# Margin comments on the force correction for incomplete self-consistency

**At "consider a Kohn–Sham calculation": the premises.**

1. The periodic cell and the electron number $N_e$ are fixed, and the electrons are not spin-polarised. Densities are number densities, and potentials are potential energies of an electron.
2. The nuclei act on the electrons through a local potential $v(\mathbf r;\mathbf R)$ and on each other through an energy $E_{ii}(\mathbf R)$. Both are smooth in the nuclear positions $\mathbf R$.
3. The orbitals are expanded in a finite basis that does not depend on $\mathbf R$. The eigenproblem is solved fully for each trial potential, with Fermi–Dirac occupations at a fixed temperature $T>0$. Forces are derivatives of the free energy.
4. The Hartree plus exchange-correlation energy $E_{Hxc}[n]$ is a smooth functional with no explicit dependence on $\mathbf R$. Its first functional derivative is $V_{Hxc}[n]$, and its second is the kernel $K$.
5. There is a self-consistent density $n_{sc}$ at which the operator $D$, defined in (5), is invertible.

We write $\langle f,g\rangle=\int f g\,d^3r$ for the integral over the cell. Any one Cartesian direction is called $x$. The symbol $\partial_I$ is the derivative with respect to the $x$ coordinate of nucleus $I$, $\partial_x$ is the derivative with respect to that of the electron, and $F$ is the $x$ component of the force on nucleus $I$.

**At "the output density": what one iteration computes.**

For independent electrons in a potential $V$, the free energy is a minimum over one-particle density matrices $\gamma$ of trace $N_e$:

$$W[V]=\min_\gamma\left\{\mathrm{Tr}\,\gamma(\hat t+V)-TS[\gamma]\right\}.$$

Here $\hat t$ is the kinetic energy operator and $S$ the Fermi–Dirac entropy. The bracket is stationary in $\gamma$ at the minimum, so a change of $V$ acts in first order through its explicit appearance. The density and the independent-particle response are therefore

$$n[V]=\frac{\delta W}{\delta V},\qquad \chi_0=\frac{\delta n}{\delta V}=\frac{\delta^2W}{\delta V\,\delta V}.\tag{1}$$

Changes of the occupations and of the Fermi level are contained in $\chi_0$. Both $\chi_0$ and $K$ are second derivatives of a scalar, so both are symmetric: $\langle f,\chi_0g\rangle=\langle\chi_0f,g\rangle$, and likewise for $K$. They need not commute.

One iteration turns an input density into $n_{out}=n\big[v+V_{Hxc}[n_{in}]\big]$. We define the density residual, the potential residual and the input error as

$$\Delta n=n_{out}-n_{in},\qquad \Delta V=V_{Hxc}[n_{out}]-V_{Hxc}[n_{in}],\qquad u=n_{in}-n_{sc}.$$

The residuals are known after the iteration, whereas $u$ is not. The order "out minus in" fixes the sign of the correction below.

**At "by the Hellmann–Feynman theorem": where self-consistency enters.**

Consider the Harris–Foulkes functional

$$H[n_{in};\mathbf R]=W\big[v+V_{Hxc}[n_{in}]\big]-\langle n_{in},V_{Hxc}[n_{in}]\rangle+E_{Hxc}[n_{in}]+E_{ii}.\tag{2}$$

At $n_{in}=n_{sc}$ the second term removes the Hartree and exchange-correlation potential energy contained in $W$, and $H$ equals the Kohn–Sham free energy $E(\mathbf R)$.

Now move nucleus $I$ and let $n_{in}$ change with it in any smooth way. By (1), the first term of (2) changes at the rate $\langle n_{out},\partial_Iv+K\partial_In_{in}\rangle$. The second changes at the rate $-\langle\partial_In_{in},V_{Hxc}\rangle-\langle n_{in},K\partial_In_{in}\rangle$, and the third at the rate $\langle V_{Hxc},\partial_In_{in}\rangle$. The terms with $V_{Hxc}$ cancel, and the symmetry of $K$ gives

$$-\partial_IH=F_{HF}[n_{out}]-\langle K\Delta n,\partial_In_{in}\rangle,\qquad F_{HF}[n]\equiv-\langle n,\partial_Iv\rangle-\partial_IE_{ii}.\tag{3}$$

The kernel in (3) is taken at $n_{in}$, and the label HF stands for Hellmann–Feynman. If $n_{in}$ follows the self-consistent density, $\Delta n$ vanishes at each geometry, and

$$F_{sc}=-\partial_IE=F_{HF}[n_{sc}].\tag{4}$$

The derivative of the density has dropped out of (4) because it multiplies a vanishing residual.

**At "the error is of first order": first order in what.**

From here on $\chi_0$ and $K$ are taken at self-consistency, unless stated otherwise. The input potential differs from the self-consistent one by $Ku+O(u^2)$, so $n_{out}-n_{sc}=\chi_0Ku+O(u^2)$. Subtracting $u$ gives

$$\Delta n=-Du+O(u^2),\qquad \Delta V=-KDu+O(u^2),\qquad D\equiv1-\chi_0K.\tag{5}$$

Since $D$ is invertible, $u$ and $\Delta n$ are of the same order, and "first order in the residual" means first order in $u$. The functional $F_{HF}[n]$ is linear in $n$ apart from the nuclear term, which cancels in a difference. Hence

$$F_{HF}[n_{out}]-F_{sc}=-\langle n_{out}-n_{sc},\partial_Iv\rangle=-\langle\chi_0Ku,\partial_Iv\rangle+O(u^2).\tag{6}$$

This expression contains the unknown $u$. The next two steps trade it for the known $\Delta V$.

**At "the derivative of the density": it is the screened one.**

Differentiate the self-consistency condition $n_{sc}=n\big[v+V_{Hxc}[n_{sc}]\big]$ with respect to the nuclear coordinate. The chain rule gives $\partial_In_{sc}=\chi_0(\partial_Iv+K\partial_In_{sc})$, or

$$D\,\partial_In_{sc}=\chi_0\,\partial_Iv.\tag{7}$$

Premise 5 and the implicit-function theorem ensure that this derivative exists. The operator that relates the residual to the input error in (5) is the same one that screens the response to a displacement in (7).

**At "it is easily shown": the step that uses symmetry.**

The transpose of $D$ is $D^{\mathsf T}=1-K\chi_0$, and therefore $KD=K-K\chi_0K=D^{\mathsf T}K$. Using (5), this identity, (7) and the symmetry of $\chi_0$ in turn, we find to first order

$$\langle\Delta V,\partial_In_{sc}\rangle=-\langle D^{\mathsf T}Ku,\partial_In_{sc}\rangle=-\langle Ku,D\,\partial_In_{sc}\rangle=-\langle Ku,\chi_0\partial_Iv\rangle=-\langle\chi_0Ku,\partial_Iv\rangle.$$

The last member is the error (6). Solving for the self-consistent force gives the result:

$$\boxed{F_{sc}=F_{HF}[n_{out}]-\int\big(V_{Hxc}[n_{out}]-V_{Hxc}[n_{in}]\big)\,\partial_In_{sc}\,d^3r+O(u^2)}\tag{8}$$

The first term has to be evaluated with the output density. Since $F_{HF}[n_{in}]=F_{HF}[n_{out}]+\langle\Delta n,\partial_Iv\rangle$, using the input density there would change the formula in first order. A constant added to $\Delta V$ has no effect, because $\int\partial_In_{sc}\,d^3r=\partial_IN_e=0$.

**At the minus sign: a second derivation, with the remainder.**

The potential that produced $n_{out}$ can be rewritten as

$$v+V_{Hxc}[n_{in}]=(v-\Delta V)+V_{Hxc}[n_{out}].$$

Thus $n_{out}$ is the self-consistent density of another problem, whose external potential is $v-\Delta V$. Freeze $\Delta V$ as a function of $\mathbf r$, and let $E_\lambda$ and $n_\lambda$ be the self-consistent free energy and density in the external potential $v-\lambda\Delta V$. For small enough $u$, premise 5 gives a smooth branch from $n_0=n_{sc}$ to $n_1=n_{out}$.

The argument that led to (4) applies to any parameter of the external potential. It gives $-\partial_IE_\lambda=F_{HF}[n_\lambda]$ and $\partial_\lambda E_\lambda=-\langle\Delta V,n_\lambda\rangle$. Equality of the mixed second derivatives then requires $\partial_\lambda F_{HF}[n_\lambda]=\langle\Delta V,\partial_In_\lambda\rangle$, and integration over $\lambda$ yields

$$F_{HF}[n_{out}]-F_{sc}=\int_0^1\langle\Delta V,\partial_In_\lambda\rangle\,d\lambda.\tag{9}$$

Replacing the integrand by its value at $\lambda=0$ reproduces (8). Integration by parts shows that the part left out is

$$\int_0^1(1-\lambda)\,\langle\Delta V,\partial_\lambda\partial_In_\lambda\rangle\,d\lambda.$$

The derivative with respect to $\lambda$ brings a second factor of $\Delta V$, so this remainder is quadratic. If $\chi_0$ and $K$ do not depend on the potential and the density, (7) makes $\partial_In_\lambda$ independent of $\lambda$, and the remainder vanishes.

**At "replace by atomic densities": what is dropped.**

Evaluating (8) as it stands requires the solution of (7) for each nuclear coordinate. To avoid this, choose fixed spherical atomic densities $n^{at}_J$, with their periodic images understood, and define a deformation density by

$$n_{sc}(\mathbf r)=\sum_Jn_J^{at}(|\mathbf r-\mathbf R_J|)+n_{def}(\mathbf r;\mathbf R).$$

This is a definition and involves no approximation. Its derivative splits into a rigid and a non-rigid part:

$$\partial_In_{sc}=s_I+\zeta_I,\qquad s_I=\partial_In_I^{at}=-\partial_xn_I^{at},\qquad \zeta_I=\partial_In_{def}.$$

Keeping $s_I$ in (8) defines the corrected force of the Chan–Bohnen–Ho type:

$$F_{corr}=F_{HF}[n_{out}]-\langle\Delta V,s_I\rangle=F_{HF}[n_{out}]-\int n_I^{at}\,\partial_x\Delta V\,d^3r.\tag{10}$$

The second form follows from an integration by parts, in which periodicity removes the surface term. The added term is the force that the potential $\Delta V$ exerts on the rigid electron cloud of atom $I$. Subtracting (8) from (10) leaves

$$\boxed{F_{corr}-F_{sc}=\langle\Delta V,\zeta_I\rangle+O(u^2)}\tag{11}$$

The remaining error is the potential residual times the non-rigid response. It is still of first order in the residual: the rigid shift changes the coefficient and leaves the order as it was. The function $\zeta_I$ contains charge transfer between atoms, polarisation, and any mismatch between the chosen atomic density and the cloud that moves with the nucleus.

To evaluate (10), write $\Delta V=\sum_{\mathbf G}\Delta V_{\mathbf G}e^{i\mathbf G\cdot\mathbf r}$ and let $\tilde n_I(G)=\int n_I^{at}(r)e^{-i\mathbf G\cdot\mathbf r}d^3r$ be the transform of one atom over all space, which is real. The derivative supplies a factor $iG_x$, and taking the real part gives

$$F_{corr}-F_{HF}[n_{out}]=\sum_{\mathbf G}G_x\,\tilde n_I(G)\,\mathrm{Im}\big(\Delta V_{\mathbf G}\,e^{i\mathbf G\cdot\mathbf R_I}\big).$$

For all the forces together, the cost of this sum is proportional to the number of atoms times the number of reciprocal lattice vectors.

**At "the energy is of second order": why the force is not.**

The variation that gave (3) also gives $\delta H/\delta n_{in}=K\Delta n$ at fixed nuclei, with the kernel taken at $n_{in}$. Integrating this from $n_{sc}$ to $n_{sc}+u$ with (5) yields

$$H-E=-\tfrac12\langle u,KDu\rangle+O(u^3).$$

Suppose that the input density is carried along rigidly when the nucleus moves, so that $\partial_In_{in}=s_I$. Comparison of (3) with (10) shows that $F_{corr}=-\partial_IH$ to first order. Along this path the input error changes at the rate $\partial_Iu=s_I-\partial_In_{sc}=-\zeta_I$, which does not shrink with $u$. Because $KD$ is symmetric, the derivative of the quadratic form is

$$-\partial_I(H-E)=\langle KDu,\partial_Iu\rangle+O(u^2)=\langle\Delta V,\zeta_I\rangle+O(u^2).$$

This is (11) again. Differentiation has replaced one of the two small factors by the non-rigid response.

**At "the correction improves the force": under which conditions.**

Let $u$ be an eigenvector of $D$ with eigenvalue $\Lambda$. To first order $\Delta n=-\Lambda u$, and so $n_{out}-n_{sc}=\Delta n+u=(1-1/\Lambda)\Delta n$. Equations (6) and (10) become

$$F_{HF}[n_{out}]-F_{sc}=-\Big(1-\frac1\Lambda\Big)\langle\Delta n,\partial_Iv\rangle,$$

$$F_{corr}-F_{sc}=-\langle\Delta n,\partial_Iv+Ks_I\rangle+\frac1\Lambda\langle\Delta n,\partial_Iv\rangle.$$

Three cases follow.

- For $\Lambda\to\infty$, the correction replaces the bare perturbation $\partial_Iv$ by $\partial_Iv+Ks_I$, that of the nucleus together with its cloud.
- For $\Lambda=1$, the uncorrected force has no first-order error, and the correction introduces the error $-\langle\Delta V,s_I\rangle$.
- For $\Lambda\to0$ at a fixed residual with $\langle\Delta n,\partial_Iv\rangle\ne0$, both first-order errors grow as $1/\Lambda$. The rigid term does not contain $\Lambda$ and cannot offset this growth.

**At "converge to a tolerance": what a tolerance guarantees.**

Both $\Delta n$ and $\zeta_I$ integrate to zero. If $K$ is positive definite on such functions, $\langle f,Kg\rangle$ is a scalar product for them. The Cauchy–Schwarz inequality applied to (11) then gives, to first order,

$$|F_{corr}-F_{sc}|\le\sqrt{2E_{res}\,\langle\zeta_I,K\zeta_I\rangle},\qquad E_{res}\equiv\tfrac12\langle\Delta n,K\Delta n\rangle.$$

Halving this bound takes a fourfold reduction of the residual energy $E_{res}$.

**At "the forces sum to zero": the corrected ones need not.**

Suppose that a common translation of all nuclei translates $n_{sc}$ and leaves $E$ unchanged. Then the self-consistent forces sum to zero, and $\sum_I\partial_In_{sc}=-\partial_xn_{sc}$. The atomic densities obey the same rule, so $\sum_I\zeta_I=-\partial_xn_{def}$. Summing (8) and (11) over the nuclei gives, to first order,

$$\sum_IF_{HF}[n_{out}]=-\langle\Delta V,\partial_xn_{sc}\rangle,\qquad\sum_IF_{corr}=-\langle\Delta V,\partial_xn_{def}\rangle.$$

The correction removes the share of the spurious net force that belongs to the superposed atoms and leaves the share of the deformation density.

**At "for example": a model Pd(111) slab with slow d-charge convergence.**

*The model.* Its parameters are assumed, and the results are the model's. Take an fcc slab of 7 layers with an assumed lattice constant $a$ = 3.9 Å. The layer spacing is $d=a/\sqrt3$, and the area per atom is $A=\sqrt3a^2/4$. The slab fills $0<x<L=7d$, with layers at $x_j=(j-\tfrac12)d$. All functions are averaged over the plane and continued by reflection at the faces, so they are cosine series with wave numbers $k_m=m\pi/L$. Brackets are taken over a column of area $A$, which makes the forces those on one atom. If $f$ or $g$ has zero mean,

$$\langle f,g\rangle=\frac{AL}2\sum_{m\ge1}f_mg_m.$$

For the kernel we keep the Hartree term, $K_m=q^2/(\varepsilon_0k_m^2)$ in SI units, with $q$ the elementary charge. The d band is represented by an assumed density of states of 2 per eV and atom. Spread uniformly, it gives a density of states $\nu$ per volume and a linear local response $n_m=-\nu V_m$. This amounts to a quadratic $W$, for which the steps from (2) to (11) hold unchanged and the remainder of (9) vanishes. The operator $D$ is diagonal:

$$D_m=1+\frac{\kappa^2}{k_m^2},\qquad\kappa^2=\frac{q^2\nu}{\varepsilon_0}.$$

The screening length is $1/\kappa$ = 0.202 Å.

Each ion layer is a Gaussian sheet with an assumed charge $Z$ = 10 per atom and an assumed standard deviation $\sigma$ = 0.4 Å. For a layer at $X$, with its mirror images, the coefficients are

$$b_m(X)=\frac{2Z}{AL}\,e^{-k_m^2\sigma^2/2}\cos k_mX,\qquad v_m=-K_m\sum_jb_m(x_j).$$

The atomic density is a neutralising sheet of the same form, with an assumed width $w$ = 0.6 Å in place of $\sigma$.

*The responses.* We follow the force on the surface layer at $x_1$, counted positive into the slab. Write $b_m'$ for $db_m/dX$ at $x_1$, and put $\beta=(w^2-\sigma^2)/2$. Equation (7) and the rigid shift give

$$(\partial_In_{sc})_m=\Big(1-\frac1{D_m}\Big)b_m',\qquad(s_I)_m=e^{-\beta k_m^2}\,b_m'.$$

The non-rigid fraction of the response in mode $m$ is therefore

$$\eta_m=1-\Big(1+\frac{k_m^2}{\kappa^2}\Big)e^{-\beta k_m^2}=\Big(\beta-\frac1{\kappa^2}\Big)k_m^2+O(k_m^4).$$

Its derivative with respect to $k^2$ is $e^{-\beta k^2}[\beta(1+k^2/\kappa^2)-1/\kappa^2]$, which is positive when $\beta\kappa^2>1$. Here $\beta\kappa^2$ = 2.44, so $\eta_m$ rises from zero towards one as the wavelength shortens. For example, $\eta_1$ = 0.00234 and $\eta_{10}$ = 0.218.

*The iteration.* Assume that the starting density has $Q$ = 0.0001 d electrons per atom misplaced from the central layer to the surface layer:

$$u_m^{(0)}=\frac{2Q}{AL}\,e^{-k_m^2w^2/2}\,(\cos k_mx_1-\cos k_mx_4).$$

Linear mixing replaces $n_{in}$ by $n_{in}+\alpha\Delta n$. By (5), each step multiplies $u_m$ by $1-\alpha D_m$, so all modes converge if $0<\alpha<2/D_1$. With $D_1$ = 615, the upper limit is 0.00325, and we assume $\alpha$ = 0.001. The mode $m=10$, with $D_{10}$ = 7.14, then needs 140 steps to fall by a factor $e$. The density of states that stands for the d band thus restricts the mixing through the longest wave and makes the short waves slow.

*The force errors.* After $p$ steps, $\Delta V_m=-K_mD_m(1-\alpha D_m)^pu_m^{(0)}$. Inserting this in (8) and (11) gives

$$F_{HF}[n_{out}]-F_{sc}=\sum_mc_m(1-\alpha D_m)^p,\qquad F_{corr}-F_{sc}=\sum_m\eta_mc_m(1-\alpha D_m)^p,$$

$$c_m=\frac{2ZQq^2\kappa^2}{\varepsilon_0ALk_m^3}\,e^{-k_m^2(\sigma^2+w^2)/2}\,\sin k_mx_1\,(\cos k_mx_1-\cos k_mx_4).$$

The sums are taken over the first 60 modes.

| Steps $p$ | $E_{res}$ (meV) | $F_{HF}[n_{out}]-F_{sc}$ (meV/Å) | $F_{corr}-F_{sc}$ (meV/Å) | Ratio of corrected to uncorrected error |
|---|---|---|---|---|
| 0 | 165 | 3560 | 19.7 | 0.00555 |
| 20 | 0.0215 | 90.7 | 1.60 | 0.0176 |
| 200 | 1.76 × 10⁻⁵ | −1.17 | −0.308 | 0.262 |

The full correction (8) removes the whole error in this linear model, so the fourth column is the non-rigid term (11) alone. The rigid correction reduces the error in each row, but the ratio grows from row to row. The mixing removes the long waves first, and these are the modes with the smallest non-rigid fraction.

The gap between the two errors, more than two orders of magnitude at the start, has shrunk to a factor of 3.8 after 200 steps, as the plot of their magnitudes against $p$ shows for $\alpha$ = 0.001 and $Q$ = 0.0001. Each curve has a sharp dip where modes of opposite sign cancel and the error changes sign. The dips fall at different $p$, so near its own zero the uncorrected error is by accident the smaller one.

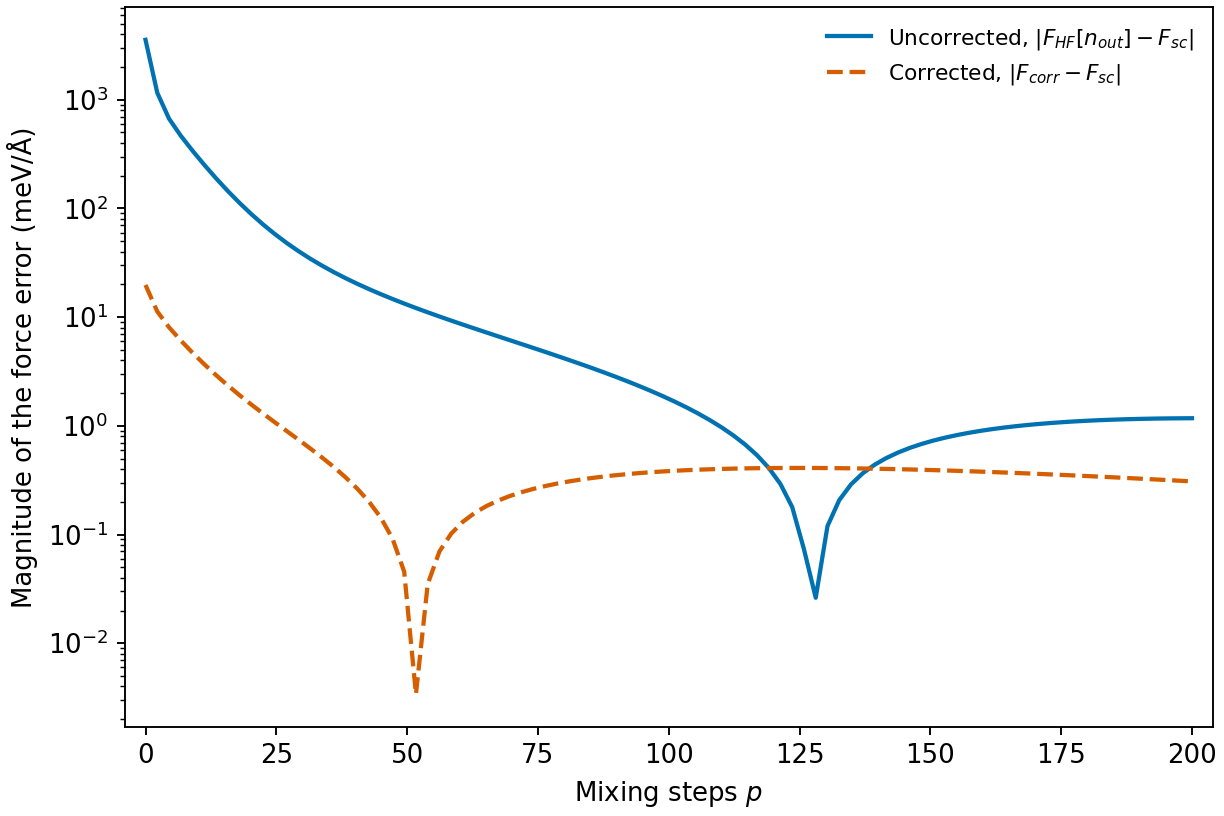

*The errors as lengths.* Assume that the surface layer is held to the next by a harmonic spring that reproduces the bulk stiffness along [111]. A uniaxial strain $\tau$ along this direction has all Cartesian components equal to $\tau/3$. In a cubic crystal its energy density is

$$\Big(\tfrac32C_{11}+3C_{12}+6C_{44}\Big)\frac{\tau^2}9=\tfrac12C\tau^2,\qquad C=\tfrac13(C_{11}+2C_{12}+4C_{44}).$$

The compiled room-temperature values for Pd (Blaschke) are $C_{11}$ = 227.1 GPa, $C_{12}$ = 176.04 GPa and $C_{44}$ = 71.73 GPa, which give $C$ = 289 GPa. Equating $\tfrac12k_s(\tau d)^2$ to $\tfrac12C\tau^2Ad$ gives the spring constant per atom, $k_s=CA/d$ = 5.27 eV/Å². A constant force error shifts the equilibrium of this spring by that error divided by $k_s$. After 20 mixing steps, the model's surface layer would be misplaced by 1.72 pm with the uncorrected force and by 0.0303 pm with the corrected one.